Field redistribution in an air gap with SiCN liners: from capacitive to resistive division

Two parallel Cu lines face each other. Each facing sidewall carries a SiCN liner of thickness w, and an air gap of width d₂ lies between the liners. A voltage V is switched on at time t = 0 and then held. At the start the permittivities decide how V divides among the layers; after a long hold the conductivities decide. This guide derives the fields at every time in between, the time constant, and the charge that collects at the interfaces. At each "Predict" prompt, write down your answer before reading on.

PREMISES AND CONVENTIONS

1. The stack is planar: liner A, gap, liner B, from left to right. All quantities depend on the coordinate x normal to the sidewalls and on time.

2. Each line is an equipotential. The left line is at potential V > 0 relative to the right line. A field is counted positive when it points from left to right. The lines supply and accept whatever current the liners carry.

3. Each liner has permittivity ε₁ and conductivity σ₁; the gap has ε₂ and σ₂. These are constants, independent of position within a layer, of field and of time. The ε are absolute permittivities, that is, relative permittivity times ε₀. We take σ₁ > 0 and σ₂ ≥ 0. In each layer the displacement is εE and the conduction current density is σE.

4. Before t = 0 there is no field and no charge in the layers or at their interfaces. The voltage rises from 0 to V within a duration δ, the fields stay finite during the rise, and we take δ → 0. The instant just after the rise is written 0⁺.

STEP 1. THE FIELD INSIDE ONE LAYER

Predict: can a space charge build up in the interior of a uniform layer?

Let ρ be the charge density inside a layer. Gauss's law and charge conservation read

∂(εE)/∂x = ρ,
∂ρ/∂t = −∂(σE)/∂x.

Since σ and ε are constant within the layer, σE = (σ/ε)(εE), and so

∂ρ/∂t = −(σ/ε)ρ.

The solution is ρ(x,t) = ρ(x,0) exp(−σt/ε). The initial density is zero, so ρ remains zero. Then ∂E/∂x = 0, and each layer has one field that depends on time alone. Call these fields E_A in liner A, E₂ in the gap and E_B in liner B. The voltage is the sum of field times thickness:

w E_A + d₂ E₂ + w E_B = V.   (1)

Charge can still collect at the two interfaces, where σ and ε change abruptly.

STEP 2. CHARGE BALANCE AT THE INTERFACES

Let q_A be the charge per area at the interface between liner A and the gap, and q_B that between the gap and liner B. Gauss's law across each interface gives "displacement on the right minus displacement on the left":

q_A = ε₂E₂ − ε₁E_A,
q_B = ε₁E_B − ε₂E₂.   (2)

Predict: what is the rate of change of q_A?

Current arrives from the left and leaves to the right, so

dq_A/dt = σ₁E_A − σ₂E₂,
dq_B/dt = σ₂E₂ − σ₁E_B.   (3)

Insert (2) into (3) and collect the terms of each layer on one side:

σ₁E_A + ε₁ dE_A/dt = σ₂E₂ + ε₂ dE₂/dt = σ₁E_B + ε₁ dE_B/dt.   (4)

The sum of conduction and displacement current is the same in all three layers.

STEP 3. THE FIELDS JUST AFTER SWITCHING

Predict: how much charge reaches the interfaces during the voltage rise?

By (3), the charge delivered is the integral of finite current densities over the duration δ. It vanishes as δ → 0. Hence q_A(0⁺) = q_B(0⁺) = 0, and (2) gives

ε₁E_A = ε₂E₂ = ε₁E_B at t = 0⁺.   (5)

The two liner fields therefore start out equal.

STEP 4. TWO LINERS ACT AS ONE LAYER

Predict: do the two liner fields stay equal?

Let u = E_A − E_B. Subtracting the last expression in (4) from the first gives

σ₁u + ε₁ du/dt = 0,

so u(t) = u(0⁺) exp(−σ₁t/ε₁). By (5), u(0⁺) = 0, and u remains zero. We may write E_A = E_B = E₁ and define the total liner thickness

d₁ = 2w.

Equations (1) and (4) become

d₁E₁ + d₂E₂ = V,   (6)
σ₁E₁ + ε₁ dE₁/dt = σ₂E₂ + ε₂ dE₂/dt.   (7)

A stack with a single liner of thickness d₁ obeys the same two equations, since it has one interface with the balance of q_A. What follows therefore holds for a two-layer stack as well. In the stack with two liners, (2) also shows that q_B = −q_A. We write q for q_A.

STEP 5. CAPACITIVE DIVISION

From (5), E₂ = (ε₁/ε₂)E₁ at 0⁺. Put this into (6) and multiply by ε₂:

(ε₂d₁ + ε₁d₂) E₁ = ε₂V.

With the abbreviation

K = ε₁d₂ + ε₂d₁

the starting fields are

E₁(0⁺) = ε₂V/K,   E₂(0⁺) = ε₁V/K.   (8)

Their ratio is E₂/E₁ = ε₁/ε₂: the layer of lower permittivity starts with the higher field.

STEP 6. ONE EQUATION FOR ONE FIELD

Predict: equation (7) contains two unknown fields. Which relation removes one of them, and what happens to its time derivative?

For t > 0 the voltage is constant. From (6),

E₂ = (V − d₁E₁)/d₂,   dE₂/dt = −(d₁/d₂) dE₁/dt.

Insert both into (7) and multiply by d₂:

σ₁d₂E₁ + ε₁d₂ dE₁/dt = σ₂V − σ₂d₁E₁ − ε₂d₁ dE₁/dt.

Collect the terms in E₁ and in its derivative. With

G = σ₁d₂ + σ₂d₁

this is

K dE₁/dt + G E₁ = σ₂V.   (9)

STEP 7. RESISTIVE DIVISION AND THE TIME CONSTANT

Predict: what does (9) say once the field has stopped changing?

Setting dE₁/dt = 0 gives the steady liner field, and (6) then gives the steady gap field:

E₁(∞) = σ₂V/G,   E₂(∞) = σ₁V/G.   (10)

To check the second, compute V − d₁σ₂V/G = V(G − σ₂d₁)/G = Vσ₁d₂/G and divide by d₂.

To see how the steady state is reached, write E₁(t) = E₁(∞) + y(t). The constant terms in (9) cancel, leaving K dy/dt + G y = 0. Its solution is y(t) = y(0⁺) exp(−t/τ) with

τ = K/G = (ε₁d₂ + ε₂d₁)/(σ₁d₂ + σ₂d₁).   (11)

Since K and G are positive, τ is positive and y decays to zero. The liner field at any t > 0 is

E₁(t) = σ₂V/G + (ε₂V/K − σ₂V/G) exp(−t/τ).   (12)

Equation (6) turns this into

E₂(t) = σ₁V/G + (ε₁V/K − σ₁V/G) exp(−t/τ).   (13)

One time constant governs both fields because a fixed voltage ties each field to the other.

STEP 8. WHICH LAYER GAINS FIELD?

Predict: suppose the gap conducts far less than the liners. Does the gap field rise or fall during the hold?

Bring the difference of the starting and final liner fields to a common denominator:

E₁(0⁺) − E₁(∞) = V(ε₂G − σ₂K)/(KG).

In the numerator,

ε₂G − σ₂K = ε₂σ₁d₂ + ε₂σ₂d₁ − σ₂ε₁d₂ − σ₂ε₂d₁ = d₂(ε₂σ₁ − ε₁σ₂).

Let B = ε₂σ₁ − ε₁σ₂. Then

E₁(0⁺) − E₁(∞) = d₂VB/(KG),
E₂(∞) − E₂(0⁺) = d₁VB/(KG).   (14)

The second line follows from the first because (6) requires the voltage lost by the liners to appear across the gap. If B > 0, the liner field falls and the gap field rises. If B < 0, the directions are reversed. If B = 0, the fields do not move at all.

For σ₂ > 0 the condition B > 0 means ε₁/σ₁ < ε₂/σ₂. These ratios are the relaxation times τ₁ and τ₂ of the separate materials. Field moves out of the layer with the shorter relaxation time. Equation (11) can be rewritten as

τ = (σ₁d₂τ₁ + σ₂d₁τ₂)/(σ₁d₂ + σ₂d₁),

a weighted mean with positive weights, so τ lies between τ₁ and τ₂ when these differ.

STEP 9. THE INTERFACE CHARGE

Predict: the starting charge is zero. What is the final charge, and with what time dependence is it reached?

Insert (10) into q = ε₂E₂ − ε₁E₁:

q(∞) = V(ε₂σ₁ − ε₁σ₂)/(σ₁d₂ + σ₂d₁) = VB/G.   (15)

Since q is a linear combination of E₁ and E₂, it is a constant plus a multiple of exp(−t/τ). It starts from zero, so

q(t) = q(∞)[1 − exp(−t/τ)].   (16)

The magnitude left after a long hold is V|ε₁σ₂ − ε₂σ₁|/(σ₁d₂ + σ₂d₁). For B > 0 the charge is positive at the interface nearer the positive line and equally large but negative at the other interface.

STEP 10. THE CURRENT THAT THE LINES CARRY

Let J be the common value of both sides of (7). It is the current per area in the leads after the switching pulse. From (12) and (14),

J = σ₁E₁(∞) + [d₂VB/(KG)](σ₁ − ε₁G/K) exp(−t/τ).

Predict: what sign does the transient part have?

Expand the bracket:

σ₁K − ε₁G = σ₁ε₂d₁ − ε₁σ₂d₁ = d₁B.

Therefore

J(t) = σ₁σ₂V/G + [d₁d₂VB²/(K²G)] exp(−t/τ).   (17)

B enters squared. For B ≠ 0 the current decays from above to its steady value, whichever layer gains field.

STEP 11. REMOVING THE VOLTAGE

After a hold long enough to reach (10), return the voltage abruptly to zero.

Predict: is the field in the liners then zero?

The argument of Step 3 applies again: an abrupt change moves no charge to the interfaces, so q keeps the value q(∞). The fields satisfy

d₁E₁ + d₂E₂ = 0,   ε₂E₂ − ε₁E₁ = q(∞).

Substituting E₂ = −d₁E₁/d₂ into the second relation gives −E₁K/d₂ = q(∞), hence

E₁ = −d₂q(∞)/K,   E₂ = d₁q(∞)/K.   (18)

For B > 0 the liner field has reversed, although the lines are now at equal potential. Equation (9) with V = 0 shows that these fields decay with the same τ.

STEP 12. A GAP THAT DOES NOT CONDUCT

Predict: set σ₂ = 0. Where does the voltage end up?

Now G = σ₁d₂ and B = ε₂σ₁. Equations (10), (11) and (15) reduce to

E₁(∞) = 0,   E₂(∞) = V/d₂,
τ = (ε₁/σ₁)[1 + ε₂d₁/(ε₁d₂)],
q(∞) = ε₂V/d₂.

The gap takes the whole voltage. The steady current vanishes, and the interface charges screen the liners from the field.

NUMERICAL ILLUSTRATION

Consider a model stack between two Cu lines. Each SiCN liner is 3 nm thick, the air gap is 14 nm wide, and the applied voltage is 1 V. The assumed relative permittivities are 5 for the liners and 1 for the gap. The assumed conductivities are 10⁻¹² S/m for the liners and 10⁻¹⁴ S/m for the gap. The results below belong to this model.

The total liner thickness is d₁ = 2w = 6.00 nm.

Predict: before using the formulas, decide which way the field moves. The separate relaxation times are ε₁/σ₁ = 44.3 s and ε₂/σ₂ = 885 s. The liners have the shorter one, so they lose field and the gap gains it.

Just after switching, (8) gives
E₁(0⁺) = 0.0132 V/nm in the liners,
E₂(0⁺) = 0.0658 V/nm in the gap.

After a long hold, (10) gives
E₁(∞) = 7.11 × 10⁻⁴ V/nm in the liners,
E₂(∞) = 0.0711 V/nm in the gap.

The voltage across the gap rises from 0.921 V to 0.996 V.

The time constant from (11) is τ = 47.9 s, which lies between the two separate relaxation times. Half of the redistribution is complete after τ ln 2 = 33.2 s.

The liner field falls by more than the gap field rises, because the gap is thicker than the two liners together. The curves show (12) and (13) against the time after switching, on a logarithmic axis, for w = 3 nm, d₂ = 14 nm, V = 1 V and the assumed permittivities and conductivities given above. The flat parts on the left are the capacitive division, those on the right the resistive division, and the marked time constant τ lies in the transition between them.

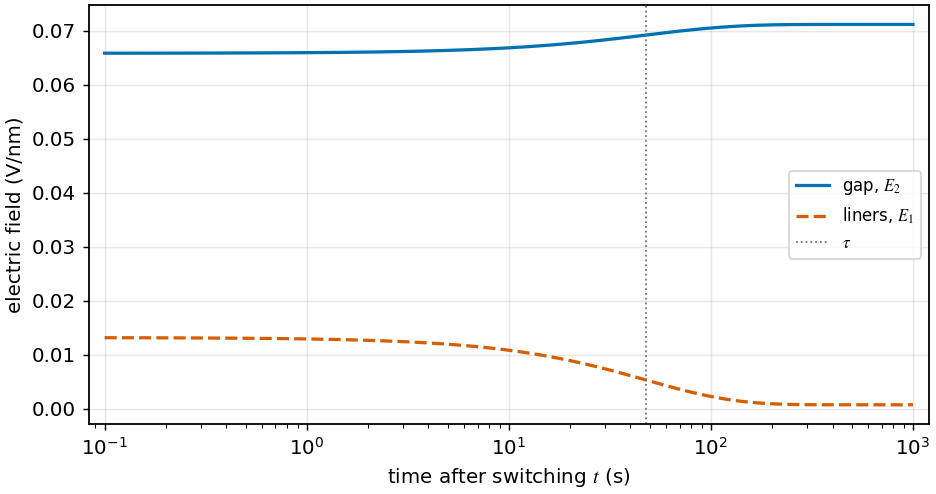

The final interface charge from (15) has magnitude 5.98 × 10⁻⁴ C/m², or 3.73 × 10¹¹ elementary charges per cm². It is positive at the interface nearer the positive line and negative at the other.

If the voltage is then removed abruptly, (18) leaves a reversed liner field of magnitude 0.0124 V/nm, which decays with the same time constant.